# Bending of a pillar by an uneven stressed film

**Premises and conventions.** A solid round pillar of radius $r$ and length $L$ stands along $z$. Its base at $z=0$ is clamped and its tip is free. The azimuth $\phi$ is counted from the $x$ axis. A bonded film covers the side wall with thickness

$$t(\phi)=t_0+t_1\cos\phi ,\qquad 0\le t_1\le t_0 .$$

So $t_1$ is an amplitude: the thickest and thinnest places differ by $2t_1$. Tension is positive. The film carries the axial stress $\sigma$ and, from Problem 4 on where stated, a hoop stress $\sigma_h$. These are the stresses on the unstrained pillar. No outer load acts.

The pillar is linearly elastic with Young's modulus $E$ along $z$, and strains and slopes are small. Plane cross-sections stay plane, and end regions are treated like the rest of the length. The axial strain is then

$$\varepsilon_{zz}=\varepsilon_0-\kappa x .$$

Positive curvature $\kappa$ bends the tip toward $+x$, the thick side: fibres at $x>0$ lie on the concave side and are shortened.

Problems 1 to 4 use two further premises: the film is thin, so that terms of relative order $t/r$ are dropped, and its own stiffness is neglected, so that its stress stays fixed while the pillar deforms. Problems 5 and 6 lift these two premises one at a time.

## Problem 1. Force and moment of the film

Let the film stress be purely axial. Find the axial force of the film and its moment about the pillar axis. Which parts of a general thickness profile produce a moment?

**Solution.** A strip of width $r\,d\phi$ has the cross-section $t\,r\,d\phi$ and lies at $x=r\cos\phi$. It carries the force $\sigma t r\,d\phi$. Hence

$$N_f=\int_0^{2\pi}\sigma t\,r\,d\phi=2\pi r t_0\sigma ,$$

$$M_f=\int_0^{2\pi}\sigma t\,r^2\cos\phi\,d\phi=\pi r^2t_1\sigma .$$

The even part $t_0$ drops out of $M_f$ because $\cos\phi$ averages to zero. The amplitude $t_1$ drops out of $N_f$ for the same reason. The moment about the other transverse direction contains $\int t\sin\phi\,d\phi=0$, so the pillar bends in the $xz$ plane.

For a general profile, add terms $t_n\cos n\phi$ with $n\ge2$. Each is orthogonal to both $\cos\phi$ and $\sin\phi$ over the full circle and gives no moment. An elliptic film profile, $n=2$, therefore does not bend the pillar under these premises. The first harmonic does.

## Problem 2. Curvature

Find $\varepsilon_0$ and $\kappa$ for the film of Problem 1.

**Solution.** Cut the coated pillar at any height. The part above the cut carries no outer load, so the total force and the total moment over the cut vanish.

The pillar stress is $E(\varepsilon_0-\kappa x)$. With the area $A=\pi r^2$ and the second moment of area

$$J=\int x^2\,dA=\int_0^{2\pi}\!\!\int_0^r\rho^3\cos^2\phi\,d\rho\,d\phi=\frac{\pi r^4}{4},$$

the two balances read

$$EA\,\varepsilon_0+2\pi r t_0\sigma=0,\qquad -EJ\kappa+\pi r^2t_1\sigma=0 .$$

They give

$$\varepsilon_0=-\frac{2\sigma t_0}{Er},\qquad \boxed{\kappa=\frac{4\sigma t_1}{Er^2}} .$$

A tensile film shortens the pillar through $t_0$ and bends it toward the thick side through $t_1$. A compressive film, $\sigma<0$, lengthens it and bends it toward the thin side.

## Problem 3. Tip deflection

(a) Find the deflection of the tip for uniform $t_1$.
(b) Let the unevenness vary slowly with height, $t_1(z)$. Find the deflection, and evaluate it for a linear rise from zero at the base to $t_1$ at the tip.
(c) How far does the small-slope result differ from that of a circular arc?

**Solution.** (a) For small slopes the axis $u(z)$ obeys $u''=\kappa$. The clamp sets $u(0)=u'(0)=0$. Two integrations give $u=\kappa z^2/2$, so

$$\boxed{\delta=\frac{\kappa L^2}{2}=\frac{2\sigma t_1L^2}{Er^2}} .$$

(b) A piece $dz$ turns everything above it by the angle $\kappa(z)\,dz$. The tip lies $L-z$ higher, so

$$\delta=\int_0^L\kappa(z)(L-z)\,dz=\frac{4\sigma}{Er^2}\int_0^Lt_1(z)(L-z)\,dz .$$

The weight $L-z$ is largest at the base. For $t_1(z)=t_1z/L$ the integral equals $t_1L^2/6$, and

$$\delta=\frac{2\sigma t_1L^2}{3Er^2},$$

one third of the value for uniform $t_1$.

(c) An arc of length $L$ and curvature $\kappa$ that starts upright has the sideways displacement

$$\delta_{\rm arc}=\frac{1-\cos\kappa L}{\kappa}=\frac{\kappa L^2}{2}\left[1-\frac{(\kappa L)^2}{12}+\dots\right].$$

The leading relative difference is $(\kappa L)^2/12$, where $\kappa L$ is the slope angle at the tip.

## Problem 4. A film that also pulls around the pillar

Let the film carry the hoop stress $\sigma_h$ besides $\sigma$. Under axial load the pillar contracts sideways equally in all transverse directions, with Poisson ratio $\nu$. Find the curvature.

**Solution.** Split the pillar strain into two parts. The first is the state of stretching and bending,

$$\varepsilon_{zz}=\varepsilon_0-\kappa x,\qquad \varepsilon_{xx}=\varepsilon_{yy}=-\nu(\varepsilon_0-\kappa x),$$

without shear. Its sole stress is $\sigma_{zz}=E(\varepsilon_0-\kappa x)$. The second part is the remainder, which has $\varepsilon_{zz}=0$. The mixed elastic energy is the product of the first stress and the second strain, and it vanishes. The film's work is linear in strain, so the energy separates and $\varepsilon_0,\kappa$ can be found from the first part alone.

On the side wall the first part has the hoop strain $-\nu(\varepsilon_0-\kappa r\cos\phi)$. The energy per length is

$$U=\frac{EA\varepsilon_0^2}{2}+\frac{EJ\kappa^2}{2}+\int_0^{2\pi}(\sigma-\nu\sigma_h)(\varepsilon_0-\kappa r\cos\phi)\,t\,r\,d\phi .$$

The integral equals $(\sigma-\nu\sigma_h)(2\pi rt_0\varepsilon_0-\pi r^2t_1\kappa)$. Setting $\partial U/\partial\kappa=0$ gives

$$\boxed{\kappa=\frac{4(\sigma-\nu\sigma_h)t_1}{Er^2}},\qquad \delta=\frac{2(\sigma-\nu\sigma_h)t_1L^2}{Er^2}.$$

For $\sigma_h=0$ this is Problem 2. For equal axial and hoop stress the factor is $(1-\nu)\sigma$.

**Check by forces.** The uneven part of the hoop tension, $\sigma_ht_1\cos\phi$ per unit height, acts along the tangent $(-\sin\phi,\cos\phi)$. Its change along the circumference loads the wall with the traction

$$\frac{\sigma_ht_1}{r}\frac{d}{d\phi}\left(-\sin\phi\cos\phi,\ \cos^2\phi\right).$$

The stresses

$$\sigma_{xx}=-\frac{\sigma_ht_1x}{r^2},\quad \sigma_{yy}=-\frac{3\sigma_ht_1x}{r^2},\quad \sigma_{xy}=\frac{\sigma_ht_1y}{r^2}$$

are in equilibrium and match this traction at the wall. They are linear in $x$ and $y$, so the strains are linear too and hence compatible. Hooke's law gives $\sigma_{zz}=E\varepsilon_{zz}+\nu(\sigma_{xx}+\sigma_{yy})$. The added term has the moment

$$\int\nu(\sigma_{xx}+\sigma_{yy})x\,dA=-\frac{4\nu\sigma_ht_1}{r^2}J=-\pi r^2t_1\nu\sigma_h .$$

In the moment balance it turns $\sigma$ into $\sigma-\nu\sigma_h$, as found from the energy.

## Problem 5. Lever arm of a film of finite thickness

Return to purely axial stress and neglected film stiffness. Keep all powers of $t/r$ in the moment.

**Solution.** The film fills $r<\rho<r+t(\phi)$. Its moment is

$$M_f=\sigma\int_0^{2\pi}\!\!\int_r^{r+t}\rho^2\cos\phi\,d\rho\,d\phi
=\sigma\int_0^{2\pi}\left(r^2t+rt^2+\frac{t^3}{3}\right)\cos\phi\,d\phi .$$

The three terms contribute $\pi r^2t_1$, $2\pi rt_0t_1$ and $\pi(t_0^2t_1+t_1^3/4)$. Together,

$$M_f=\pi\sigma t_1\left[(r+t_0)^2+\frac{t_1^2}{4}\right],$$

and the curvature of Problem 2 is multiplied by

$$g=\left(1+\frac{t_0}{r}\right)^2+\frac{t_1^2}{4r^2}.$$

The moment still vanishes for $t_1=0$: an even film of any thickness does not bend the pillar. Once $t_1$ is present, $t_0$ lengthens the lever arm.

## Problem 6. Stiffness of the film

Return to a thin film with purely axial stress, and let it respond as a set of axial fibres with modulus $E_f$. Find the curvature.

**Solution.** The fibre stress is now $\sigma+E_f(\varepsilon_0-\kappa r\cos\phi)$. Force and moment balance become

$$(EA+2\pi rt_0E_f)\,\varepsilon_0-\pi r^2t_1E_f\,\kappa=-2\pi rt_0\sigma ,$$

$$-\pi r^2t_1E_f\,\varepsilon_0+(EJ+\pi r^3t_0E_f)\,\kappa=\pi r^2t_1\sigma .$$

Define $b_0=E_ft_0/(Er)$ and $b_1=E_ft_1/(Er)$. Eliminating $\varepsilon_0$ yields

$$\kappa=\frac{4\sigma t_1}{Er^2}\,\frac{1}{D},\qquad D=(1+2b_0)(1+4b_0)-4b_1^2 .$$

Since $b_1\le b_0$, we have $D\ge1+6b_0+4b_0^2$, so film stiffness lowers the curvature. To first order in $b_0$ at $t_1\ll t_0$, the factor $1/D$ is $1-6b_0$. Two parts of this come from the relaxation of film stress as the pillar shortens, and four from the added bending stiffness. Neglecting film stiffness thus requires $6E_ft_0\ll Er$, which is stricter than $t_0\ll r$ when $6E_f>E$.

## Problem 7. Elastic constants of the silicon pillar

The pillar axis is a cubic [001] axis. Express $E$ and $\nu$ by $C_{11}$ and $C_{12}$, and evaluate them with the compiled values of Oses 2018, $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa.

**Solution.** Under axial load the side stresses vanish. With equal lateral strains $\varepsilon_\perp$,

$$0=(C_{11}+C_{12})\varepsilon_\perp+C_{12}\varepsilon_{zz},\qquad
\sigma_{zz}=C_{11}\varepsilon_{zz}+2C_{12}\varepsilon_\perp .$$

Therefore

$$\nu=\frac{C_{12}}{C_{11}+C_{12}},\qquad E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}} .$$

The values are $E=$ 130 GPa and $\nu=$ 0.279. The lateral strain is the same in every transverse direction, as Problem 4 requires.

## Problem 8. Silicon nitride film on a silicon pillar

A SiN film with an axial stress of 1 GPa and an unevenness amplitude $t_1=$ 0.5 nm covers a [001] silicon pillar of radius 30 nm and length 1000 nm. The mean film thickness is 2 nm.

(a) Find the curvature and tip deflection for purely axial stress, with a thin film of neglected stiffness.
(b) Find how the result changes with an equal hoop stress, with the finite lever arm, and with film stiffness. For the last, use an assumed fibre modulus $E_f=$ 200 GPa.
(c) Under the premises of (a), which amplitude $t_1$ keeps the tip within 5 nm of the upright position?

**Solution.** (a) Problems 2 and 3 with $E$ from Problem 7 give

$$\kappa=\frac{4\sigma t_1}{Er^2},\qquad \delta=\frac{2\sigma t_1L^2}{Er^2},$$

that is, $\kappa=$ 1.71 × 10⁴ m⁻¹, a radius of curvature of 5.85 × 10⁴ nm, and

**$\delta=$ 8.55 nm toward the thick side.**

The slope angle at the tip is $\kappa L=$ 0.0171 rad. The leading relative difference from a circular arc, $(\kappa L)^2/12$, is 2.4 × 10⁻⁵.

(b) Each row changes one premise of (a) and keeps the others.

| Changed premise | Factor on $\delta$ | Factor value | $\delta$ (nm) |
|---|---|---|---|
| none | $1$ | 1 | 8.55 |
| hoop stress $\sigma_h=\sigma$ | $1-\nu$ | 0.721 | 6.17 |
| finite lever arm | $g$ | 1.14 | 9.72 |
| fibre stiffness | $1/D$ | 0.589 | 5.04 |

The hoop stress and the film stiffness reduce the deflection, and the lever arm raises it. The last row rests on the assumed $E_f$ and is a result of the fibre model.

The plot below shows the four deflections of the table against the mean film thickness $t_0$, with $t_1=$ 0.5 nm, $r=$ 30 nm, $L=$ 1000 nm, $\sigma=$ 1 GPa and the assumed $E_f=$ 200 GPa held fixed. Under the premises of (a), with or without hoop stress, the deflection does not depend on $t_0$. A thicker film raises it through the lever arm and lowers it more strongly through the fibre stiffness.

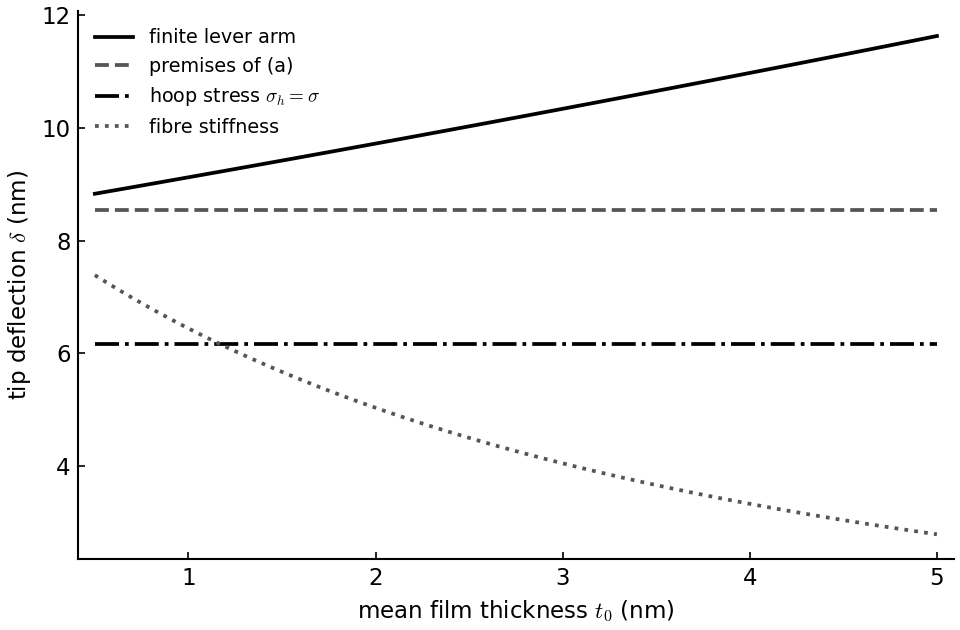

(c) Solving the deflection formula for the amplitude,

$$t_1=\frac{Er^2\delta}{2\sigma L^2},$$

gives $t_1=$ 0.293 nm, or a difference of 0.585 nm between the thickest and thinnest places. At fixed stress and permitted deflection, this amplitude scales as $r^2/L^2$: doubling the length at fixed radius divides it by four.